# Minimum poly-to-oxide selectivity from one over-etched wafer

A memory-cell gate etch must clear 200 nm of polysilicon and stop on 10 nm of tunnel oxide. The allowed oxide loss is $d=$ 1 nm. From two clearing times and two oxide losses we infer the non-uniformities and the selectivity of the etch, then find the selectivity that the gate needs.

## Model and conventions

- The polysilicon thickness lies between $h(1-a)$ and $h(1+a)$, where $h$ is the middle of the range.
- The local polysilicon etch rate lies between $r(1-e)$ and $r(1+e)$ and is constant in time. Both $a$ and $e$ are fractions, at least 0 and below 1.
- The selectivity $S$ is the polysilicon rate divided by the oxide rate at the same place. The local rate factor is common to both materials, so $S$ is the same everywhere.
- Oxide etching starts at the moment the polysilicon above it clears.
- Site 1 has the thinnest film and the fastest rate. Site 2 has the thickest film and the slowest rate.

The two sites clear at

$$t_1=\frac{h(1-a)}{r(1+e)},\qquad t_2=\frac{h(1+a)}{r(1-e)} .$$

At a place with thickness $hg$ and rate $rf$, the oxide loss at a time $t$ after clearing is $(rft-hg)/S$. It grows with $f$ and falls with $g$, so it is largest at site 1. The whole wafer is clear at $t_2$, when site 1 has lost

$$\ell=\frac{r(1+e)(t_2-t_1)}{S}=\frac{h}{S}B,\qquad B=\frac{(1+a)(1+e)}{1-e}-(1-a).$$

The condition $\ell\le d$ gives the minimum selectivity:

$$S\ge S_{\min}=\frac{h}{d}\,B .$$

## The data

These values are made for the exercise and rounded as data are. A test wafer is etched for a total time $T=$ 150 s. Clearing times come from local reflectance, oxide losses from the oxide thickness before and after the etch.

| Site | Clearing time $t_i$ (s) | Oxide loss $L_i$ at $T$ (nm) |
|---|---|---|
| 1 | 45.7 | 7.55 |
| 2 | 54.7 | 6.24 |

The standard uncertainties, rounding included, are $u_t=$ 0.2 s for each time and $u_L=$ 0.05 nm for each loss. The four errors are independent; $h$ and $T$ are taken as exact. At site 1, 2.45 nm of oxide remains at time $T$, so the loss there is not cut short by the oxide running out.

**Task.** Find $a$, $e$, $r$ and $S$ with their uncertainties. Does the etch meet the oxide budget?

## Inversion

The oxide rate at site $i$ is its loss divided by its exposure time:

$$s_i=\frac{L_i}{T-t_i},\qquad s_1=\frac{r(1+e)}{S},\quad s_2=\frac{r(1-e)}{S}.$$

Multiplying by the clearing time removes the rate and leaves the thickness:

$$b_i=s_it_i,\qquad b_1=\frac{h(1-a)}{S},\quad b_2=\frac{h(1+a)}{S}.$$

Sums and differences now separate the four unknowns:

$$e=\frac{s_1-s_2}{s_1+s_2},\quad a=\frac{b_2-b_1}{b_2+b_1},\quad S=\frac{2h}{b_1+b_2},\quad r=\frac{S(s_1+s_2)}{2}.$$

The data give $s_1=$ 0.07239 nm/s, $s_2=$ 0.06548 nm/s, $b_1=$ 3.31 nm and $b_2=$ 3.58 nm.

## How the errors carry through

Take small errors $\delta t_i$ and $\delta L_i$ and keep first order. The relative errors of $s_i$ and $b_i$ are

$$p_i=\frac{\delta L_i}{L_i}+\frac{\delta t_i}{T-t_i},\qquad q_i=\frac{\delta L_i}{L_i}+w_i\,\delta t_i,\qquad w_i=\frac{T}{t_i(T-t_i)} .$$

Differentiating the inversion formulas gives

$$\delta e=\frac{1-e^2}{2}(p_1-p_2),\qquad \delta a=\frac{1-a^2}{2}(q_2-q_1),$$

$$\frac{\delta S}{S}=-\frac{(1-a)q_1+(1+a)q_2}{2},$$

$$\frac{\delta r}{r}=\frac{\delta S}{S}+\frac{(1+e)p_1+(1-e)p_2}{2}.$$

For each result, collect the coefficient of each of the four data errors, multiply it by that datum's standard uncertainty, and add the squares. In $\delta r/r$, for example, the coefficient of $\delta L_1/L_1$ is $(a+e)/2$, because the contributions through $S$ and $s_1$ partly cancel.

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $a$ | 0.040 | 0.007 |
| $e$ | 0.050 | 0.005 |
| $r$ (nm/s) | 4.00 | 0.01 |
| $S$ | 58.1 | 0.4 |

## The required selectivity and its error

Inserting $a$ and $e$ gives $B=$ 0.189 and $S_{\min}=$ 37.8. Their errors must not be combined as if they were independent, since both come from the same four data. The ratio of clearing times,

$$\rho=\frac{t_2}{t_1}=\frac{(1+a)(1+e)}{(1-a)(1-e)},$$

ties them together. If the times are held fixed, an error in a loss obeys

$$\frac{\delta a}{1-a^2}+\frac{\delta e}{1-e^2}=0,$$

so it moves $a$ and $e$ in opposite directions. Using $\rho$ to eliminate $e$ from $B$ gives

$$B=(1-a)(\rho-1).$$

With $K=(\rho-1)(1-a^2)/2$, the error is

$$\delta B=K(q_1-q_2)+(1-a)\rho\left(\frac{\delta t_2}{t_2}-\frac{\delta t_1}{t_1}\right).$$

Collecting the terms in each datum,

$$u_B^2=K^2u_L^2\left(\frac1{L_1^2}+\frac1{L_2^2}\right)+u_t^2\left[\left(Kw_1-\frac{(1-a)\rho}{t_1}\right)^2+\left(Kw_2-\frac{(1-a)\rho}{t_2}\right)^2\right].$$

Since $h$ and $d$ are fixed, the standard uncertainty of $S_{\min}$ is $hu_B/d=$ 1.2. Treating $a$ and $e$ as independent would give 3.8, which is more than twice as large.

## Does the etch pass?

$S$ and $S_{\min}$ also share data errors, so compare the loss at full clearing with the budget directly. The loss follows from the measurements without $h$:

$$\ell=\frac{L_1(t_2-t_1)}{T-t_1},\qquad \frac{S}{S_{\min}}=\frac d\ell .$$

Its error is

$$\delta\ell=\frac{\ell}{L_1}\delta L_1+s_1\delta t_2-s_1\frac{T-t_2}{T-t_1}\delta t_1 .$$

The result is $\ell=$ 0.651 nm with a standard uncertainty of 0.020 nm. Even three standard uncertainties above this value, the loss stays below the budget of 1 nm. **The etch passes.**

The unused budget sets the longest over-etch after the last site clears:

$$\tau=\frac{d-\ell}{s_1}= \text{ the remaining loss divided by the fastest oxide rate.}$$

Here $\tau=$ 4.8 s. A run stopped at $t_2+\tau$ brings site 1 exactly to the allowed loss in this model.

The etch time $t$ is varied in the plot of the oxide loss at the two sites, with the clearing times and oxide rates held at their values from the test wafer. When site 2 clears at $t_2=$ 54.7 s, site 1 has already lost 0.651 nm. Its loss reaches the budget of 1 nm at $t_2+\tau=$ 59.5 s, while the loss at site 2 is still well below it.

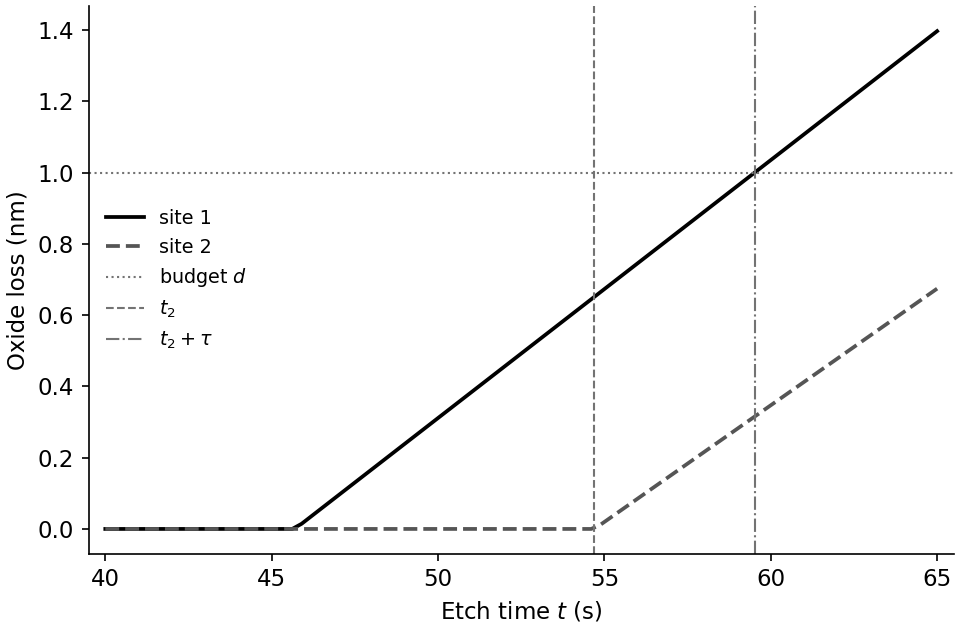

